\section{Minority-carrier leakage of a junction with a nearby silicide}

A silicide or germanide that removes excess minority carriers steepens their diffusion profile and raises the saturation current of the junction beneath it. The problems below derive this contribution for a p-type region and apply it to NiGe on a p$^+$/n germanium junction. Exchanging electrons and holes gives the n-type case.

\paragraph{Conventions and premises.}
The coordinate $x$ runs from the depletion edge, $x=0$, through the p-type region to the metallic interface, $x=d$. The region has uniform acceptor density $N$, full ionisation, and electron diffusion coefficient $D$ and lifetime $\tau$. Transport is one-dimensional and steady, there is no illumination, and minority drift is neglected. Boltzmann statistics and low injection are assumed. The voltage $V$ is positive in forward bias, current density $J$ is positive from p to n, and $q>0$ is the elementary charge. Generation and recombination inside the depletion region are excluded, so $J$ is the diffusion current.

\subsection*{Problem 1: The boundary-value problem}

Find the equation for the excess electron density $\Delta n=n-n_0$ and its values at both ends of the region when the interface is a perfect recombination sink.

\paragraph{Solution.}
The electron flux is $F=-D\,d\Delta n/dx$, and recombination removes $\Delta n/\tau$ electrons per unit volume and time. The steady balance $dF/dx=-\Delta n/\tau$ gives
\begin{equation}
\frac{d^2\Delta n}{dx^2}=\frac{\Delta n}{L^2},\qquad L=\sqrt{D\tau}.
\label{eq:diff}
\end{equation}
In equilibrium $n_0p_0=n_i^2$ with $p_0=N$, hence $n_0=n_i^2/N$.

Let the quasi-Fermi levels be flat across the depletion region. Their separation at $x=0$ is then $qV$, so $np=n_i^2e^{qV/k_BT}$ there. Low injection sets $p=N$, and therefore
\begin{equation}
\Delta n(0)=\frac{n_i^2}{N}\left(e^{qV/k_BT}-1\right).
\label{eq:edge}
\end{equation}
A perfect sink holds the electron density at its equilibrium value:
\begin{equation}
\Delta n(d)=0.
\label{eq:sink}
\end{equation}

\subsection*{Problem 2: The saturation current density}

Solve the boundary-value problem and find the contribution $J_0$ of the p-type region, defined by $J=J_0(e^{qV/k_BT}-1)$. Determine which part of the current passes through the metallic interface.

\paragraph{Solution.}
The solutions of \eqref{eq:diff} that vanish at $x=d$ are multiples of $\sinh[(d-x)/L]$. Matching the value at $x=0$ gives
\begin{equation}
\Delta n(x)=\Delta n(0)\,\frac{\sinh[(d-x)/L]}{\sinh(d/L)}.
\label{eq:profile}
\end{equation}
Electrons moving towards positive $x$ carry conventional current from p to n, so the electron current density in the chosen sign is $J(x)=-qD\,d\Delta n/dx$. At the depletion edge,
\begin{equation}
J(0)=\frac{qD}{L}\,\Delta n(0)\coth\frac dL .
\end{equation}
Inserting \eqref{eq:edge} yields
\begin{equation}
J_0=\frac{qDn_i^2}{NL}\coth\frac dL .
\label{eq:J0}
\end{equation}

At the interface the same derivative gives
\begin{equation}
\frac{J(d)}{J(0)}=\frac{1}{\cosh(d/L)} .
\end{equation}
The remaining fraction, $1-1/\cosh(d/L)$, equals the integral of $q\Delta n/\tau$ over the region divided by $J(0)$. In forward bias these are the fractions recombining at the interface and in the semiconductor. In reverse bias $\Delta n$ is negative and both processes run backwards: the interface emits electrons, the semiconductor generates them, and together they supply the leakage current.

\subsection*{Problem 3: The close sink}

Find the limit of \eqref{eq:J0} for $d\ll L$ and a bound on the relative error made by using it.

\paragraph{Solution.}
Set $u=d/L$. Since $u\coth u\to1$ as $u\to0$,
\begin{equation}
J_0\to J_{\rm close}=\frac{qDn_i^2}{Nd},\qquad
\frac{J_0}{J_{\rm close}}=u\coth u .
\label{eq:thin}
\end{equation}
The diffusion length has dropped out: the profile is a straight line that falls from $\Delta n(0)$ to zero over the distance $d$.

For the bound, compare the power series
\begin{align}
u\cosh u-\sinh u&=\sum_{k=1}^{\infty}\frac{u^{2k+1}}{(2k+1)(2k-1)!},\\
\frac{u^2}{3}\sinh u&=\sum_{k=1}^{\infty}\frac{u^{2k+1}}{3\,(2k-1)!}.
\end{align}
All terms are positive for $u>0$. The terms with $k=1$ agree, and for $k>1$ those of the first series are smaller because $2k+1>3$. Division by $\sinh u$ gives
\begin{equation}
0<u\coth u-1<\frac{u^2}{3}.
\label{eq:bound}
\end{equation}
The limiting form therefore lies below \eqref{eq:J0}, and the relative excess of \eqref{eq:J0} over it is less than $d^2/(3L^2)$.

\subsection*{Problem 4: A sink of finite strength}

Replace the perfect sink by an interface with recombination velocity $S$, so that $-D\,d\Delta n/dx=S\Delta n$ at $x=d$. Show that \eqref{eq:J0} is an upper bound for every finite $S\ge0$.

\paragraph{Solution.}
Let $s=SL/D$. The solution that meets the new condition is proportional to
\begin{equation}
\cosh\frac{d-x}{L}+s\,\sinh\frac{d-x}{L}.
\end{equation}
Its slope at $x=0$, divided by its value there, gives
\begin{equation}
J_0(S)=\frac{qDn_i^2}{NL}\,\frac{s+t}{1+st},\qquad t=\tanh\frac dL .
\label{eq:finiteS}
\end{equation}
For $s\to\infty$ the last fraction becomes $1/t=\coth(d/L)$, which recovers \eqref{eq:J0}. The difference from the perfect sink is
\begin{equation}
\frac1t-\frac{s+t}{1+st}=\frac{1-t^2}{t(1+st)}>0,
\end{equation}
because $0<t<1$. This proves the bound.

The order of limits matters at small distance. With $S$ fixed and $d\to0$, equation \eqref{eq:finiteS} tends to the finite value $qSn_i^2/N$, whereas the perfect-sink result grows as $1/d$.

\subsection*{Problem 5: The distance to the depletion edge under NiGe}

A planar NiGe layer lies on the p$^+$ side of an abrupt germanium junction. The p$^+$ germanium left between NiGe and the metallurgical junction is 100 nm thick. The temperature is 300 K and the reverse bias is $V_R=$ 1 V. The model assumes uniform dopings $N_A=$ 10¹⁸ cm$^{-3}$ and $N_D=$ 10¹⁶ cm$^{-3}$, and effective densities of states $N_c=$ 10¹⁹ cm$^{-3}$ and $N_v=$ 5 × 10¹⁸ cm$^{-3}$. Compiled values for germanium at 300 K are a fundamental gap $E_g=$ 0.66 eV (Wing 2021) and a static dielectric constant 16.2 (Ioffe Institute). Find $d$ in the depletion approximation, with the p$^+$ germanium neutral between the depletion edge and NiGe.

\paragraph{Solution.}
Boltzmann statistics give
\begin{equation}
n_i^2=N_cN_v\,e^{-E_g/k_BT},\qquad
V_{\rm bi}=\frac{k_BT}{q}\ln\frac{N_AN_D}{n_i^2}.
\end{equation}
The model has $n_i=$ 2.02 × 10¹³ cm$^{-3}$ and $V_{\rm bi}=$ 0.440 V.

Let $x_p$ and $x_n$ be the depletion widths on the two sides, and $\varepsilon$ the permittivity, equal to the static dielectric constant times $\varepsilon_0$. Charge neutrality requires $N_Ax_p=N_Dx_n$. Integrating the linear field on each side gives the potential drop
\begin{equation}
V_{\rm bi}+V_R=\frac{q}{2\varepsilon}\left(N_Ax_p^2+N_Dx_n^2\right).
\end{equation}
Eliminating $x_n$ yields
\begin{equation}
x_p=\sqrt{\frac{2\varepsilon N_D(V_{\rm bi}+V_R)}{qN_A(N_A+N_D)}} .
\label{eq:xp}
\end{equation}
Here $x_p=$ 5.05 nm. Subtracting it from the remaining p$^+$ thickness leaves $d=$ 94.9 nm. By \eqref{eq:xp}, a larger reverse bias widens $x_p$ and shortens $d$, so the p-side leakage rises with reverse bias.

\subsection*{Problem 6: Leakage and the permitted germanide advance}

Treat NiGe as a perfect sink and the n-type region as semi-infinite. The following transport parameters are assumed.

\begin{center}
\begin{tabular}{lll}
Region & Diffusion coefficient & Diffusion length\\
\hline
p$^+$, electrons & $D_n=$ 25 cm$^2$/s & $L_n=$ 10 $\mu$m\\
n, holes & $D_p=$ 30 cm$^2$/s & $L_p=$ 100 $\mu$m
\end{tabular}
\end{center}

Find the leakage current density at the stated reverse bias. Then find how far the NiGe front may advance towards the junction if the leakage must not exceed $J_{\max}=$ 5 × 10⁻⁴ A/cm$^2$.

\paragraph{Solution.}
Equation \eqref{eq:J0} applies to the p$^+$ side. Its limit $d/L\to\infty$, with electrons and holes exchanged, applies to the n side:
\begin{equation}
J_{0,n}=\frac{qD_nn_i^2}{N_AL_n}\coth\frac{d}{L_n},\qquad
J_{0,p}=\frac{qD_pn_i^2}{N_DL_p}.
\label{eq:twosides}
\end{equation}
The subscripts $n$ and $p$ name the minority carrier. The results are $J_{0,n}=$ 1.72 × 10⁻⁴ A/cm$^2$ and $J_{0,p}=$ 1.96 × 10⁻⁵ A/cm$^2$, so the electron contribution from the p$^+$ side is the larger one. The reverse leakage is
\begin{equation}
|J|=(J_{0,n}+J_{0,p})\left(1-e^{-qV_R/k_BT}\right),
\end{equation}
which equals 1.92 × 10⁻⁴ A/cm$^2$.

A semi-infinite p$^+$ region would contribute $J_\infty=qD_nn_i^2/(N_AL_n)=$ 1.64 × 10⁻⁶ A/cm$^2$. The nearby sink multiplies this contribution by $\coth(d/L_n)=$ 105. By \eqref{eq:bound}, replacing the hyperbolic cotangent by $L_n/d$ lowers $J_{0,n}$ by a relative amount below 3.0 × 10⁻⁵.

The strength of the sink can be tested with \eqref{eq:finiteS}. For an assumed recombination velocity $S=$ 10⁷ cm/s, the electron contribution is 0.792 times its perfect-sink value. The perfect-sink leakage is thus an upper bound on that of the model with finite $S$.

For the permitted advance, require $J_{0,n}+J_{0,p}\le J_{\max}$. This is sufficient because the bias factor in $|J|$ is below one. Since $\coth$ decreases with distance, the smallest distance allowed by this requirement is
\begin{equation}
d_{\min}=L_n\,\operatorname{artanh}\frac{J_\infty}{J_{\max}-J_{0,p}},
\qquad J_{\max}-J_{0,p}>J_\infty .
\label{eq:dmin}
\end{equation}
The inequality is satisfied here, and $d_{\min}=$ 34.1 nm. At fixed bias and doping the depletion edge stays in place while the NiGe front moves. The front may therefore advance by $d-d_{\min}=$ 60.9 nm, leaving $d_{\min}+x_p=$ 39.1 nm of p$^+$ germanium above the metallurgical junction. By the bound of Problem 4, this thickness also meets the leakage limit for every finite $S$.

The plot below shows $J_{0,n}+J_{0,p}$ against the distance $d$ for a perfect sink and for $S=$ 10⁷ cm/s, with the temperature, dopings and transport parameters held at the values above. As the NiGe front advances from the initial $d=$ 94.9 nm, the perfect-sink curve rises and meets $J_{\max}$ at $d_{\min}=$ 34.1 nm. The finite-$S$ curve stays below it, reaches the limit only at a smaller distance, and levels off as $d\to0$.

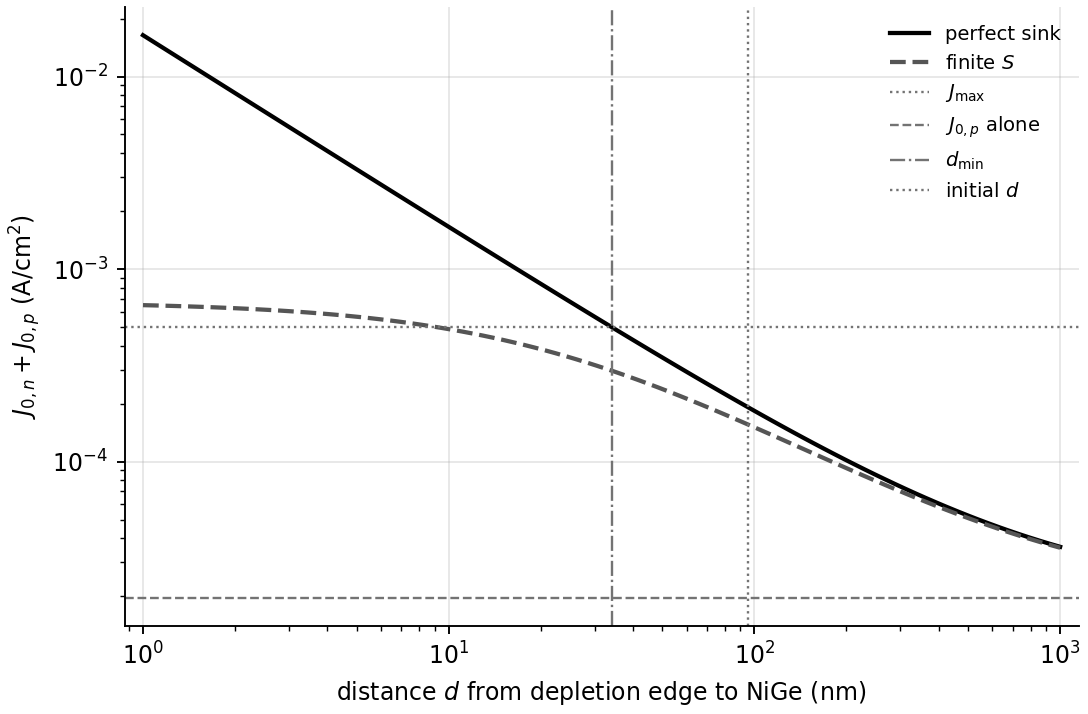

